\section*{How much longer does brittle glass last when its peak stress is reached once per cycle?}

\textbf{Question.} A glass interposer that is flat when free of stress is held bent, so one face is in tension, and vibration in bending makes that tension rise and fall sinusoidally. Suppose a surface flaw grows by environmental cracking at the speed $v=AK^n$, and cycling does no damage beyond that. How does the life compare with that of the same part held permanently at the peak stress? Does the vibration frequency matter?

\textbf{Answer.} With stress ratio $R=s_{\min}/s_{\max}$, where $0\le R<1$, the life is longer by the factor $\sqrt{\pi n(1-R)}$ when $n(1-R)\gg1$. At fixed $s_{\max}$ and $R$, frequency can shift the life by no more than a matter of periods. The problems below build this up and then put in numbers for a model interposer.

\textbf{Premises and conventions.} Tension is positive. A flaw of depth $a$ under surface tension $s$ has stress intensity $K=Ys\sqrt a$ with constant $Y$, so any factor $\sqrt\pi$ sits inside $Y$. The law $v=AK^n$, with constant $A$ and $n>2$, holds at each instant and for all $K$ up to the toughness $K_c$, where fast fracture begins. The flaw starts at depth $a_i$.

\subsection*{Problem 1: from crack speed to life}

Define $a_f=(K_c/Ys_{\max})^2$, the depth at which the peak stress brings $K$ to $K_c$, and let $a_i<a_f$. Find the condition that fixes the time to reach $a_f$ under a varying stress $s(t)\ge0$, and the life $t_s$ under constant stress $s_{\max}$.

\textbf{Solution.} The growth law is
\begin{equation}
\frac{da}{dt}=AY^n s(t)^n a^{n/2}.
\end{equation}
Depth and time separate. Integrating from $a_i$ to $a_f$ gives
\begin{equation}
AY^n\int_0^{t}s(t')^n\,dt'
=\int_{a_i}^{a_f}a^{-n/2}\,da
=\frac{2}{n-2}\left(a_i^{1-n/2}-a_f^{1-n/2}\right).
\label{eq:life}
\end{equation}
The right side does not depend on the stress history between the two depths. For constant stress $s_{\max}$ the left side is $AY^ns_{\max}^nt_s$. Let $v_0=AK_c^n$ be the crack speed at $K_c$. Since $Ys_{\max}=K_c/\sqrt{a_f}$, we have $AY^ns_{\max}^n=v_0a_f^{-n/2}$, and therefore
\begin{equation}
t_s=\frac{2a_f}{(n-2)v_0}\left[\left(\frac{a_f}{a_i}\right)^{n/2-1}-1\right].
\label{eq:static}
\end{equation}
Dividing \eqref{eq:life} by $AY^ns_{\max}^n$ turns the condition for a varying stress into
\begin{equation}
\int_0^{t_c}\left(\frac{s(t)}{s_{\max}}\right)^n dt=t_s ,
\label{eq:clock}
\end{equation}
where $t_c$ is the time to reach the same depth $a_f$. The integral acts as a clock that runs at full rate at peak stress and more slowly at any lower stress.

\subsection*{Problem 2: why frequency drops out}

Let $s(t)$ be periodic with period $T$, nonnegative, and zero at isolated instants at most. Show that $t_c$ differs from $t_s/g$ by less than one period, where
\begin{equation}
g=\frac1T\int_0^T\left(\frac{s(t)}{s_{\max}}\right)^n dt .
\end{equation}

\textbf{Solution.} The clock in \eqref{eq:clock} advances by $gT$ in each full period, whatever the starting phase, and it increases strictly with time. Let $N$ be the number of full periods completed by $t_c$, so that
\begin{equation}
NT\le t_c<(N+1)T .
\end{equation}
The clock reading at $t_c$ is $t_s$, which gives
\begin{equation}
NgT\le t_s<(N+1)gT .
\end{equation}
Divide the second line by $g$. Both $t_c$ and $t_s/g$ then lie in the same interval of length $T$, so
\begin{equation}
\left|t_c-\frac{t_s}{g}\right|<T .
\label{eq:period}
\end{equation}

With phase $\omega t$ as the variable, $g$ depends on the shape of the waveform and not on $T$. Frequency therefore enters through the bound \eqref{eq:period} alone, provided that the stress as a function of phase stays the same.

Fast fracture follows closely. While $a<a_f$, the inequality $s\le s_{\max}$ keeps $K$ below $K_c$. Once $a_f$ is reached, $K$ attains $K_c$ no later than the next stress peak, which is at most one period away. For lives much longer than a period we may write $t_c/t_s=1/g$.

\subsection*{Problem 3: the average for a sinusoid}

Find $g$ for a sinusoidal stress between $Rs_{\max}$ and $s_{\max}$, and evaluate it for $R=0$ and integer $n$.

\textbf{Solution.} Measure time from a stress peak. Then
\begin{equation}
\frac{s}{s_{\max}}=\frac{1+R}{2}+\frac{1-R}{2}\cos\omega t
=1-(1-R)\sin^2\frac{\omega t}{2}.
\end{equation}
With $\varphi=\omega t/2$ and the symmetry about the peak,
\begin{equation}
g=\frac2\pi\int_0^{\pi/2}\left[1-(1-R)\sin^2\varphi\right]^n d\varphi .
\label{eq:g}
\end{equation}
The condition $R\ge0$ keeps the bracket nonnegative, so its power is real for noninteger $n$ too.

For $R=0$ the integrand is $\cos^{2n}\varphi$, and for integer $n$ Wallis's integral gives
\begin{equation}
g=\frac{1}{4^n}\binom{2n}{n}.
\end{equation}
By Stirling's formula this tends to $1/\sqrt{\pi n}$ at large $n$, which is the form to be generalised to other $R$.

\subsection*{Problem 4: the large-exponent limit}

Put $x=n(1-R)$. Prove that $g\sqrt{\pi x}\to1$ as $x\to\infty$, for any path of $n$ and $R$ with $0\le R<1$.

\textbf{Solution.} Substitute $u=\sin^2\varphi$, so that $d\varphi=du/\bigl(2\sqrt{u(1-u)}\bigr)$, and then $u=y/x$. Since $(1-R)u=y/n$, equation \eqref{eq:g} becomes
\begin{equation}
g\sqrt{\pi x}=\frac1{\sqrt\pi}\int_0^x
\left(1-\frac yn\right)^n\frac{dy}{\sqrt{y}\,\sqrt{1-y/x}} .
\label{eq:scaled}
\end{equation}
Because $n\ge x$, the exponent $n$ goes to infinity along with $x$. At fixed $y$ the integrand tends to $e^{-y}/\sqrt y$.

To take the limit under the integral, split the range at $y=x/2$ and use $(1-y/n)^n\le e^{-y}$.

\begin{itemize}
\item For $y\le x/2$, the integrand is at most $\sqrt2\,e^{-y}/\sqrt y$, which is integrable. Dominated convergence applies.
\item For $y\ge x/2$, the exponential is at most $e^{-x/2}$. The remaining integral is
\begin{equation}
\int_{x/2}^{x}\frac{dy}{\sqrt y\sqrt{1-y/x}}
=\sqrt x\int_{1/2}^{1}\frac{du}{\sqrt{u(1-u)}}=\frac{\pi\sqrt x}{2},
\end{equation}
so this part vanishes as $x\to\infty$.
\end{itemize}

What remains is
\begin{equation}
\lim_{x\to\infty}g\sqrt{\pi x}
=\frac1{\sqrt\pi}\int_0^\infty\frac{e^{-y}}{\sqrt y}\,dy
=\frac{\Gamma(1/2)}{\sqrt\pi}=1 .
\end{equation}
For lives much longer than a period, the result is
\begin{equation}
\boxed{\frac{t_c}{t_s}\simeq\sqrt{\pi n(1-R)},\qquad n(1-R)\gg1 .}
\label{eq:main}
\end{equation}

The square root comes from the shape of the stress peak. Near its top the sinusoid is a parabola, and raising it to the power $n$ makes a Gaussian in phase, $e^{-x(\omega t)^2/4}$. Its width in phase scales as $1/\sqrt x$, and so does the fraction of each cycle during which the crack advances at nearly its peak rate.

\subsection*{Problem 5: the first correction}

Find the next term in $t_c/t_s$, so that the error of \eqref{eq:main} can be estimated.

\textbf{Solution.} Expand the two factors in \eqref{eq:scaled} at fixed $y$:
\begin{equation}
\left(1-\frac yn\right)^n=e^{-y}\left(1-\frac{y^2}{2n}+\cdots\right),
\qquad
\frac1{\sqrt{1-y/x}}=1+\frac{y}{2x}+\cdots
\end{equation}
For $y\le x/2$ the omitted terms are bounded by $e^{-y}$ times a polynomial in $y$, divided by $x^2$, because $n\ge x$. The range beyond $x/2$ is exponentially small, as before.

With the normalised weight $e^{-y}/\sqrt{\pi y}$, the averages are $\langle y\rangle=1/2$ and $\langle y^2\rangle=3/4$. Using $1/n=(1-R)/x$,
\begin{equation}
g\sqrt{\pi x}=1+\frac{1}{4x}-\frac{3(1-R)}{8x}+O(x^{-2})
=1+\frac{3R-1}{8x}+O(x^{-2}).
\end{equation}
Taking the reciprocal gives
\begin{equation}
\frac1g=\sqrt{\pi x}\left[1+\frac{1-3R}{8x}+O(x^{-2})\right].
\label{eq:corr}
\end{equation}
To this order the leading formula underestimates the gain for $R<1/3$ and overestimates it for $R>1/3$.

\subsection*{Problem 6: the vibrating glass interposer}

Model the interposer as a wide glass strip of thickness $h=$ 0.5 mm on simple supports a distance $L=$ 40 mm apart, with ends free to slide. The strip is flat when free of stress, and transverse loads, inertia included, produce its whole deflection. This deflection is $w(t)\sin(\pi z/L)$, where $z$ runs along the span and
\begin{equation}
w(t)=w_m+w_a\cos\omega t .
\end{equation}
The mean deflection is $w_m=$ 0.3 mm, the vibration amplitude is $w_a=$ 0.2 mm, and the frequency is 200 Hz.

The material parameters are assumed: plane-strain modulus $E'=$ 75 GPa, growth exponent $n=$ 20, toughness $K_c=$ 0.75 MPa\,m$^{1/2}$, crack speed at the toughness $v_0=$ 1 mm/s, and geometry factor $Y=$ 2. A flaw of assumed initial depth $a_i=$ 5 $\mu$m lies at midspan on the convex face, perpendicular to the bending stress. The surface stress is used over its whole depth. Find the gain in life over a hold at peak deflection, the life itself, and the effect of changing the frequency.

\textbf{Solution.}

\textbf{(a) Stress.} For small slopes the curvature magnitude at midspan is $\pi^2w/L^2$. The surface lies $h/2$ from the neutral plane, so
\begin{equation}
s(t)=\frac{\pi^2E'h}{2L^2}\,w(t).
\end{equation}
Stress is proportional to deflection, which gives
\begin{equation}
R=\frac{w_m-w_a}{w_m+w_a},\qquad 1-R=\frac{2w_a}{w_m+w_a}.
\end{equation}
The peak stress is 57.8 MPa and $R=$ 0.20. Since $w_a<w_m$, the face stays in tension throughout the cycle.

\textbf{(b) Gain in life.} Equation \eqref{eq:main} becomes
\begin{equation}
\frac{t_c}{t_s}\simeq\sqrt{\frac{2\pi n\,w_a}{w_m+w_a}} .
\end{equation}
Here $x=n(1-R)=$ 16.0, and the factor is 7.090. Numerical integration of \eqref{eq:g} gives $1/g=$ 7.111. The leading formula is low by 0.30 percent of its own value, against 0.31 percent predicted by the correction in \eqref{eq:corr}.

The gain in life $t_c/t_s$, for lives much longer than a period, is plotted against $n(1-R)$ by varying $R$ at fixed $n=$ 20. At the left the full average levels off towards 1, the value for a constant hold, while the leading formula wrongly drops below it. At the value for the model interposer, marked by the vertical line, the two curves nearly coincide.

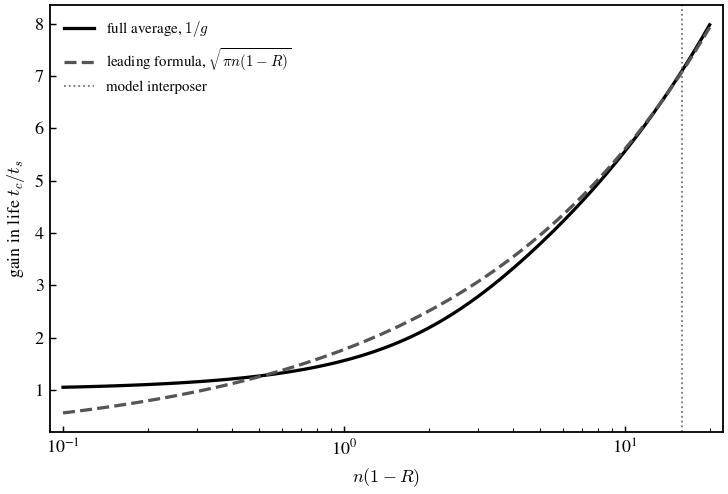

\textbf{(c) Life.} The final depth is $a_f=$ 42.0 $\mu$m, less than a tenth of the thickness. Equation \eqref{eq:static} gives a life of 11.4 days for a constant hold at peak deflection. Multiplying by the factor from (b), the vibrating model interposer lasts 80.7 days, or 1.39 billion cycles.

\textbf{(d) Frequency.} Double the frequency while keeping $w_m$ and $w_a$ fixed. By \eqref{eq:period}, each time to reach $a_f$ lies within its own period of the same value $t_s/g$. The two times therefore differ by less than the sum of the periods, 0.00750 s. The number of cycles to failure doubles, up to a few cycles, while the life in days stays put.

If the drive instead changes $w_a$ as the frequency changes, then $s_{\max}$ and $R$ change too, and the life must be recalculated from (a).

\textbf{(e) Vibration against steady bending alone.} The gain in (b) is measured against a hold at the \emph{peak} deflection. Without vibration the stress would stay at its mean, $s_{\max}(1+R)/2$. By \eqref{eq:life}, the time to reach the same depth $a_f$ under constant stress scales as $s^{-n}$. Calling that time $t_m$,
\begin{equation}
\frac{t_m}{t_c}\simeq\frac{1}{\sqrt{\pi n(1-R)}}\left(\frac{2}{1+R}\right)^n .
\end{equation}
For the model interposer this ratio is 3860. Vibration thus shortens the time to reach $a_f$ by that factor relative to steady bending alone, even though the vibrating part outlasts one held at the peak.